# Reading a target's area from its gas uptake

*Claim: with everything else known, a precise uptake measurement at any one pressure gives the area of a sputtering target.*

The test case is a Berg-model calculation of reactive sputtering, with constants close to those used for tantalum nitride. Sputtered metal lands on a collector of 2400 cm² and binds gas there. Only the target area $A_t$ differs between the coloured curves; the black points were calculated in the same way, with $A_t$ withheld.

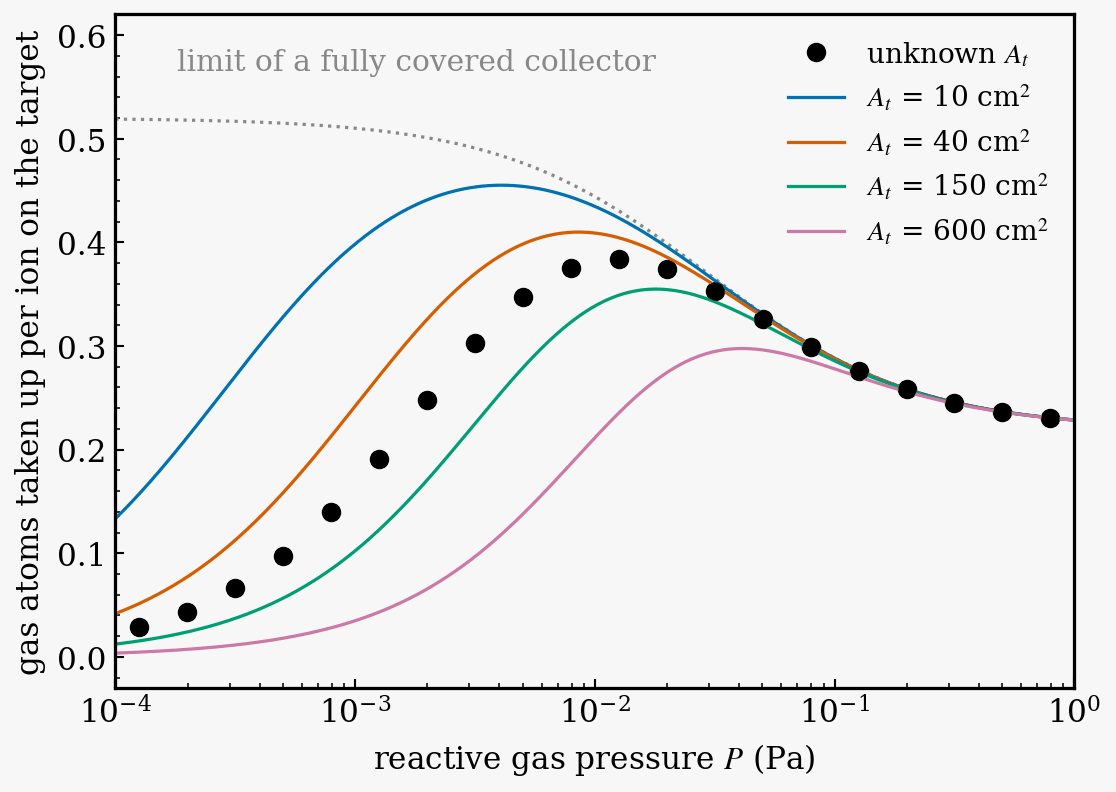

The claim fails to the right of about 0.2 Pa, where the curves run together although their areas span a factor of 60. There the collector is almost fully covered, and nearly every sputtered metal atom ends up with its one gas atom. Uptake per ion then only counts the atoms that each ion ejects, and the area cancels.

At 10⁻³ Pa the curves lie far apart, so one point suffices. The summit's pressure works even if the uptake scale is uncalibrated. From one coloured curve to the next, $A_t$ grows about fourfold and the summit moves to roughly twice the pressure. Equal steps along the logarithmic axis therefore mean roughly equal factors in area. Now find the summit of the black points: it sits about midway between its two coloured neighbours, so

$$A_t \approx \sqrt{40 \times 150}\ \text{cm}^2 \approx 80\ \text{cm}^2.$$

Run time: the run behind this took 0.03 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
